Dear colleague,

For H₂ striking Cu(111) over a sharp threshold E₀, a thermal gas sticks with probability exp(−E₀/kT) if the normal translational energy must exceed E₀, and with probability (1 + E₀/kT) exp(−E₀/kT) if the total translational energy must do so. Both are end points of one formula, which also fixes where each regime begins and what an Arrhenius plot shows in it.

PREMISES AND CONVENTIONS

The gas is ideal, Maxwellian at temperature T and at rest relative to a flat surface, and its molecules move classically. Let Eₙ be the kinetic energy of motion along the surface normal and Eₚ that of motion parallel to the surface. A molecule sticks with probability 1 if

Eₙ + γEₚ > E₀,

and with probability 0 otherwise. The number γ, between 0 and 1, is the share of the parallel energy that counts: γ = 0 is the normal-energy rule and γ = 1 the total-energy rule. The threshold is taken to be independent of rotation, vibration, orientation, impact point, coverage and surface temperature. S denotes the number of molecules that stick divided by the number that strike.

For numbers I use a model of H₂ on Cu(111) with an assumed threshold E₀ = 0.6 eV and, where an intermediate case is needed, an assumed γ = 0.9. The results below are those of the model, not measured properties of the copper surface.

DIMENSIONAL ANALYSIS

S can depend on E₀, kT, the molecular mass m, the number density n and γ. The first four contain three independent dimensions, so they form one dimensionless group,

x = E₀/kT.

Hence S = S(x, γ). Mass and density drop out, and doubling both E₀ and T leaves S unchanged. Mass and pressure p enter through the number of impacts per area and time. The Maxwellian gives n√(kT/2πm) for this, and with n = p/kT the sticking flux is

J = p S(x, γ)/√(2πmkT).

At fixed T and γ, J is therefore proportional to p and to m^(−1/2).

THE FORMULA

Molecules reach the surface in proportion to their normal velocity v. Write ε = Eₙ/kT and η = Eₚ/kT. Since v dv is proportional to dε, and the area element of the two parallel velocities is proportional to dη after integration over direction, the striking molecules have the normalized distribution

P(ε, η) = exp(−ε − η), with ε, η ≥ 0.

For given η, sticking requires ε > x − γη. If η < x/γ, this has probability exp(−x + γη); if η is larger, it is certain. Therefore

S = ∫₀^(x/γ) exp(−η) exp(−x + γη) dη + exp(−x/γ)
  = [exp(−x) − γ exp(−x/γ)]/(1 − γ).

The limits γ → 0 and γ → 1 give

Sₙ = exp(−x) (normal energy),
Sₜ = (1 + x) exp(−x) (total energy).

The gain over the normal-energy rule is

G = S/Sₙ = [1 − γ exp(−u)]/(1 − γ), with u = x(1 − γ)/γ.

It equals 1 + x at γ = 1.

HOT GAS OR LOW THRESHOLD: x → 0

Expanding the exponentials gives

Sₙ = 1 − x + x²/2 − …
Sₜ = 1 − x²/2 + x³/3 − …
S = 1 − x²/(2γ) + … for fixed γ > 0.

The normal-energy rule loses molecules at first order in x, since the density of striking molecules at ε = 0 is finite. With any fixed γ > 0, failure requires both ε and η to be small, and the loss starts at second order.

The two behaviours join in a layer where x and γ are both small. Put x = γs and let γ → 0 at fixed s:

1 − S = γ[s − 1 + exp(−s)] + terms of order γ².

For s ≪ 1 the bracket is s²/2, which is the quadratic law. For s ≫ 1 its leading term is s, which is the linear law 1 − S = x. These leading terms meet at s = 2, so the crossover for small γ lies at x = 2γ, or kT = E₀/(2γ).

COLD GAS OR HIGH THRESHOLD: x → ∞

At γ = 1,

Sₜ = x exp(−x) (1 + 1/x).

The total-energy rule thus gains a factor that grows as 1/T. For fixed γ < 1 the growth stops, because exp(−u) vanishes:

G → 1/(1 − γ), with relative correction −γ exp(−u).

A sufficiently cold gas therefore has the exponential of the normal-energy rule, multiplied by a constant.

NEARLY NORMAL AND NEARLY TOTAL ENERGY

For γ → 0 at fixed x > 0, the term exp(−x/γ) vanishes faster than any power of γ, so

S = exp(−x) (1 + γ + γ² + …).

For x ≫ γ, where exp(−u) is small, a small parallel share therefore raises sticking by the fraction γ to leading order. For γ → 1 at fixed x,

G = 1 + x − (1 − γ)x²/2 + …

At large x, the correction is small compared with x when (1 − γ)x ≪ 2. The colder the gas, the closer γ must be to 1 for the total-energy law to hold.

WHERE THE CROSSOVERS LIE

1. Normal against total energy. The gain 1 + x has the leading forms 1 at small x and x at large x. They meet at x = 1, where the two rules differ by a factor of 2. In the model this is T = E₀/k = 6960 K.

2. Growing gain against constant gain. The forms 1 + x and 1/(1 − γ) meet at

x_c = γ/(1 − γ), which is u = 1.

For γ = 0.9 this is x_c = 9, or T_c = 774 K. At that point G = 6.69, while the cold limit is 10.

3. The same crossover read at fixed temperature. Solving for γ gives γ_c = x/(1 + x). In the model γ_c is 0.959 at 300 K and 0.853 at 1200 K.

If γ < 1/2, then G < 2 at every temperature, since G is less than 1/(1 − γ).

How cold must the gas be before the gain G stops growing? The plot shows G against x = E₀/kT for four fixed values of γ, namely 0, 1/2, 0.9 and 1, with x_c marked for γ = 0.9. The curve for γ = 0.9 stays close to the total-energy curve at small x, bends away from it around x_c and levels off at 10, while the curve for γ = 1 keeps rising.

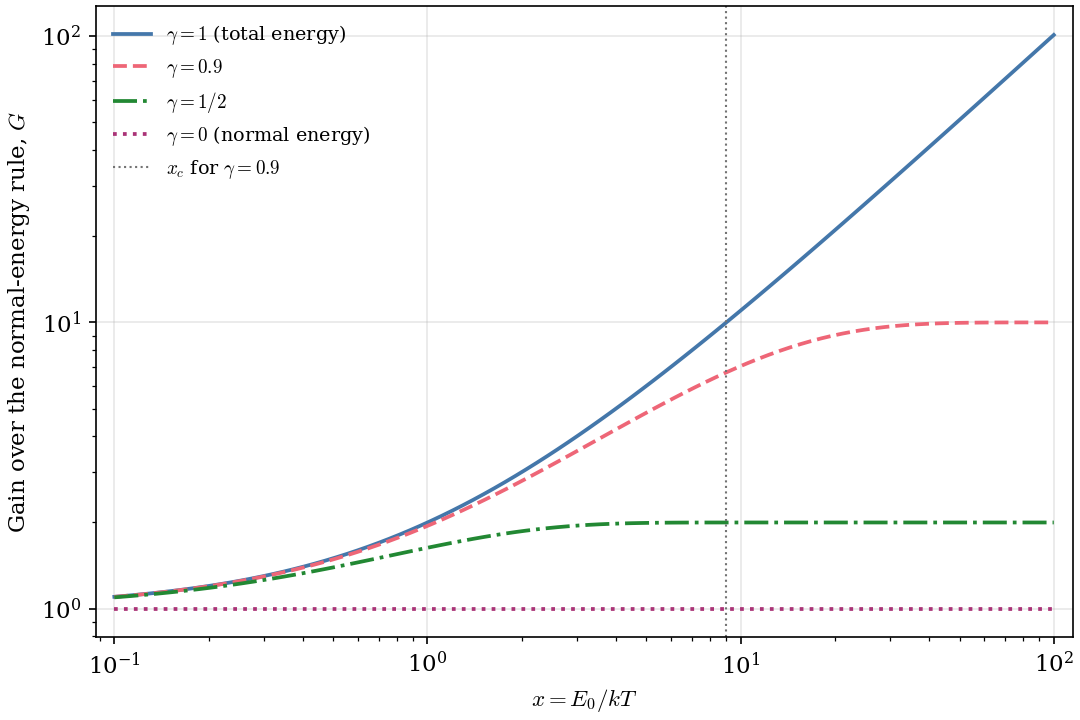

NUMBERS FOR THE MODEL

Each line gives x, the two limiting sticking probabilities, and the gains G for γ = 1 and for γ = 0.9.

T = 300 K: x = 23.2; Sₙ = 8.33 × 10⁻¹¹; Sₜ = 2.02 × 10⁻⁹; G = 24.2 and 9.32.
T = 600 K: x = 11.6; Sₙ = 9.12 × 10⁻⁶; Sₜ = 1.15 × 10⁻⁴; G = 12.6 and 7.52.
T = 900 K: x = 7.74; Sₙ = 4.37 × 10⁻⁴; Sₜ = 0.00381; G = 8.74 and 6.19.
T = 1200 K: x = 5.80; Sₙ = 0.00302; Sₜ = 0.0205; G = 6.80 and 5.28.

The crossover T_c lies between the second and third lines. For a flux, take p = 1 Pa, T = 600 K and a molecular mass of 2.016 amu. The impact rate is 7.58 × 10¹⁸ cm⁻² s⁻¹. The sticking flux is 6.91 × 10¹³ cm⁻² s⁻¹ under the normal-energy rule and 8.71 × 10¹⁴ cm⁻² s⁻¹ under the total-energy rule.

WHAT YOUR ARRHENIUS PLOT WOULD SHOW

Define the local activation energy of sticking as Eₐ = −d ln S/d(1/kT), where T is the gas temperature. Differentiating the formula gives

Eₐ = E₀ [1 − exp(−u)]/[1 − γ exp(−u)].

Its limits are:

γ = 0: Eₐ = E₀ at every temperature.
γ = 1: Eₐ = E₀x/(1 + x). This is E₀ − kT + (kT)²/E₀ − … in a cold gas and approaches E₀²/kT in a hot one.
Fixed γ between 0 and 1: Eₐ approaches E₀ in a cold gas and E₀²/(γkT) in a hot one.

At 600 K the model gives Eₐ = 0.6 eV for γ = 0, 0.552 eV for γ = 1 and 0.578 eV for γ = 0.9. If you plot the flux J at fixed pressure instead of S, the factor T^(−1/2) lowers each slope by a further kT/2, which is 0.0259 eV here.

The absolute value of S gives a different apparent threshold. Suppose the total-energy rule holds, but you extract a threshold from one value of S by using the normal-energy rule. You then obtain

−kT ln Sₜ = E₀ − kT ln(1 + x),

which is too low by 0.131 eV at 600 K. The slope of ln S is too low by 0.0476 eV at the same temperature.

This mismatch provides a test that needs no prior knowledge of E₀. Measure S and its slope at one gas temperature and form the prefactor

A = S exp(Eₐ/kT).

The normal-energy rule gives A = 1. The total-energy rule gives

A = (1 + x) exp[−x/(1 + x)],

which approaches (x + 2)/e in a cold gas, where e is the base of natural logarithms. For fixed γ < 1 the cold limit is A = 1/(1 − γ), because G tends to that value while (E₀ − Eₐ)/kT tends to 0. At 600 K the model's prefactor is 5.02 for γ = 1 and 4.92 for γ = 0.9.

Within these premises, a prefactor above 1 shows that parallel energy helps. Its temperature dependence then separates the remaining cases: as the gas is cooled, A grows in proportion to 1/T for γ = 1, and levels off at 1/(1 − γ) for a smaller share.